\section*{Free rotation as an assumption: the elongated Brownian particle under a weak aligning torque}

I take a gold nanorod of aspect ratio 4 that lies flat at a fixed height above a plane wall. Its centre moves in the $xy$ plane, and its long axis makes the angle $\theta$ with $x$. The body-frame diffusion constants are $D_a$ along the rod and $D_b$ across it, with $D_a>D_b$, and the in-plane rotational constant is $D_r$. All three include the drag of the wall and stay constant because the height does. The motion is overdamped, no net force acts, and the translational and rotational noises are independent. The initial angle $\theta_0$ is known.

The assumption I examine is that no torque acts on the rod.

\subsection*{Where free rotation enters}

At a given angle, the lab-frame diffusion constant along $x$ is
\begin{equation}
D_{xx}(\theta)=D_a\cos^2\theta+D_b\sin^2\theta=\frac{D_a+D_b}{2}+\frac{D_a-D_b}{2}\cos2\theta .
\end{equation}
For a given history $\theta(s)$ the displacement $\Delta x$ is Gaussian with zero mean and variance $2\int_0^t D_{xx}\,ds$. I write $\Delta D=D_a-D_b$ and
\begin{equation}
Q(t)=\int_0^t\cos2\theta(s)\,ds .
\end{equation}
Averaging over histories gives
\begin{equation}
\langle\Delta x^2\rangle=(D_a+D_b)\,t+\Delta D\,\langle Q\rangle ,\qquad
\langle\Delta y^2\rangle=(D_a+D_b)\,t-\Delta D\,\langle Q\rangle .
\end{equation}
Nothing so far depends on the torque. It matters in the next step, the average of $\cos2\theta$. For free rotation this average obeys $\dot c=-4D_r c$, so it decays as $\cos2\theta_0\,e^{-4D_rt}$ and
\begin{equation}
\langle\Delta x^2\rangle_0=(D_a+D_b)\,t+\Delta D\cos2\theta_0\,\frac{1-e^{-4D_rt}}{4D_r} .
\end{equation}
The second term saturates while the first grows, and this is the crossover to isotropic diffusion.

\subsection*{Dropping the assumption}

I add the simplest potential that respects the head-tail symmetry of the rod,
\begin{equation}
U(\theta)=-\kappa\,k_BT\cos2\theta .
\end{equation}
For $\kappa>0$ it favours alignment with $x$. With rotational mobility $D_r/k_BT$, the Fokker--Planck equation for the angle is
\begin{equation}
\partial_tP=D_r\,\partial_\theta\left[\partial_\theta P+2\kappa\sin2\theta\,P\right].
\end{equation}
I multiply by $\cos2n\theta$ and integrate by parts over the circle. For $c_n=\langle\cos2n\theta\rangle$, with $c_0=1$, this yields
\begin{equation}
\dot c_n=D_r\left[-4n^2c_n+2\kappa n\,(c_{n-1}-c_{n+1})\right].
\end{equation}
The torque couples each moment to its neighbours, so the equation for $c_1$ no longer closes. To first order in $\kappa$ I may insert the free result $c_2=\cos4\theta_0\,e^{-16D_rt}$ into the coupling term. With $\tau=D_rt$,
\begin{equation}
\frac{dc_1}{d\tau}=-4c_1+2\kappa\left(1-\cos4\theta_0\,e^{-16\tau}\right),
\end{equation}
whose solution is
\begin{equation}
c_1=\cos2\theta_0\,e^{-4\tau}+\kappa\left[\frac{1-e^{-4\tau}}{2}-\frac{\cos4\theta_0}{6}\left(e^{-4\tau}-e^{-16\tau}\right)\right].
\end{equation}
At late times $c_1\to\kappa/2$. The Boltzmann weight $e^{\kappa\cos2\theta}$ gives the same value to first order.

One more time integral gives the correction to the mean-square displacement:
\begin{equation}
\langle\Delta x^2\rangle=\langle\Delta x^2\rangle_0+\frac{\kappa\,\Delta D}{D_r}\,g(\tau),
\end{equation}
\begin{equation}
g(\tau)=\frac{\tau}{2}-\frac{1-e^{-4\tau}}{8}-\frac{\cos4\theta_0}{6}\left[\frac{1-e^{-4\tau}}{4}-\frac{1-e^{-16\tau}}{16}\right].
\end{equation}
The correction grows linearly in time, whereas the memory of $\theta_0$ saturates. The final state is therefore anisotropic, with
\begin{equation}
\frac{\langle\Delta x^2\rangle}{\langle\Delta y^2\rangle}\to1+\kappa\,\frac{D_a-D_b}{D_a+D_b}
\end{equation}
to first order in $\kappa$.

\subsection*{What happens to the kurtosis}

Since $\Delta x$ is Gaussian for each history, its fourth moment is three times the mean square of the history's variance. The excess kurtosis is then
\begin{equation}
\gamma_2=\frac{3\,\Delta D^2\,\mathrm{Var}\,Q}{\langle\Delta x^2\rangle^2}.
\end{equation}
For free rotation the stationary correlation of $\cos2\theta$ is $\tfrac12e^{-4D_r|s-s'|}$, so $\mathrm{Var}\,Q\to t/(4D_r)$ at late times. A shift of $\theta$ by $\pi/2$ turns $\kappa$ into $-\kappa$ and $Q$ into $-Q$. The late growth rate of $\mathrm{Var}\,Q$, which has forgotten $\theta_0$, is therefore even in $\kappa$ and has no first-order correction. The denominator does have one, and
\begin{equation}
\gamma_2\to\frac{3\,(D_a-D_b)^2}{4D_r\,(D_a+D_b)^2\,t}\left[1-\kappa\,\frac{D_a-D_b}{D_a+D_b}\right].
\end{equation}
The late $1/t$ decay survives the torque, and its coefficient shifts.

\subsection*{Size for the nanorod}

As the source of the torque I take a uniform alternating field along $x$, with root-mean-square strength 10⁵ V/m and a period short compared with $1/D_r$. The rod is modelled as an uncharged, perfectly conducting prolate spheroid in a lossless liquid. Ionic screening, field-driven flow and image fields from the wall are left out of the model. I assume a width of 20 nm, which makes the length 80 nm, and a relative permittivity of 80 for the liquid. The temperature is 300 K.

For aspect ratio $p$ and eccentricity $e=\sqrt{1-1/p^2}$, the depolarisation factors are
\begin{equation}
L_a=\frac{1-e^2}{e^2}\left[\frac{1}{2e}\ln\frac{1+e}{1-e}-1\right],\qquad L_b=\frac{1-L_a}{2},
\end{equation}
which gives $L_a$ = 0.0754 and $L_b$ = 0.462. The polarisability along axis $i$ is $\varepsilon\varepsilon_0V/L_i$, with $V$ the volume of the spheroid. The induced-dipole energy, $-\tfrac12E^2$ times the polarisability along the field, contains the angle as $-\tfrac14E^2(\alpha_a-\alpha_b)\cos2\theta$. Hence
\begin{equation}
\kappa=\frac{\varepsilon\varepsilon_0VE^2}{4k_BT}\left(\frac1{L_a}-\frac1{L_b}\right),
\end{equation}
and the model rod has $\kappa$ = 0.0795.

For the near-wall motion I assume $D_a$ = 8 × 10⁶ nm$^2$/s, $D_b$ = 6 × 10⁶ nm$^2$/s and $D_r$ = 5000 s$^{-1}$. I start the rod across the field, $\theta_0=\pi/2$, so that memory and torque contribute with opposite signs. The three parts of $\langle\Delta x^2\rangle$, in nm$^2$, are:

\begin{center}
\begin{tabular}{llll}
$t$ (s) & $(D_a+D_b)t$ & memory of $\theta_0$ & torque correction\\
\hline
1 × 10⁻⁴ & 1400 & −86.5 & 3.70\\
0.001 & 14000 & −100 & 74.5\\
0.01 & 1.40 × 10⁵ & −100 & 790\\
\end{tabular}
\end{center}

At the first time the torque correction is smaller in magnitude than the memory term; at the last it is larger. The two cancel when $\langle Q\rangle=0$. With the decayed exponentials dropped, this happens at
\begin{equation}
D_rt_c=\frac{1}{2\kappa}+\frac{5}{16},
\end{equation}
or $t_c$ = 0.00132 s. There the difference $\langle\Delta x^2\rangle-\langle\Delta y^2\rangle$ changes from negative to positive.

Time $t$ is varied in the plot of this difference, with $\theta_0=\pi/2$, $\kappa$ = 0.0795 and the three diffusion constants held fixed; the curve for free rotation has $\kappa=0$ instead. Both curves first fall below zero. Free rotation then stays at a negative plateau, while the torque makes the difference climb steadily and cross zero at $t_c$.

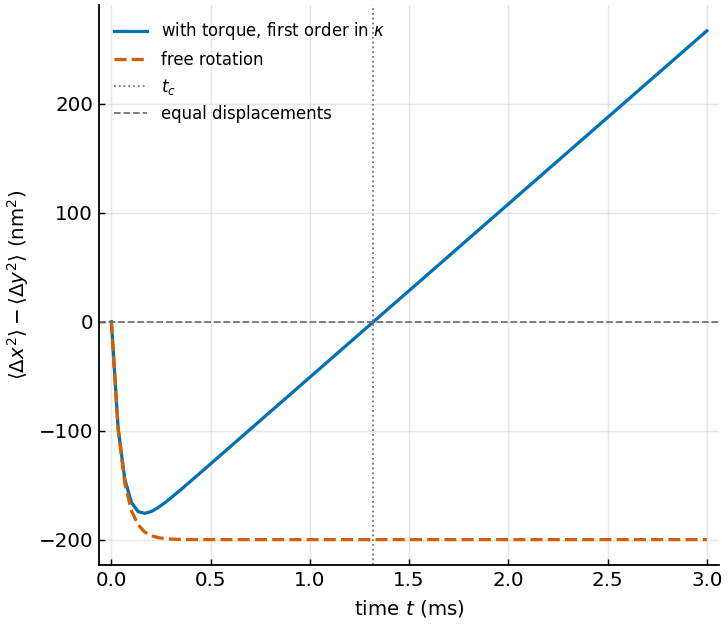

As a check on the first-order step, I integrated the moment equations at the full $\kappa$, cut after $n=5$. At $t_c$ they give $D_r\langle Q\rangle$ = −1.2 × 10⁻⁵, compared with $-1/4$ from memory alone.

At late times the mean-square displacement along $x$ exceeds that along $y$ by 1.14\% to first order, and the coefficient of the kurtosis tail falls by the same percentage. For this model rod, the torque changes the total displacement little, but it sets the sign of the anisotropy after $t_c$.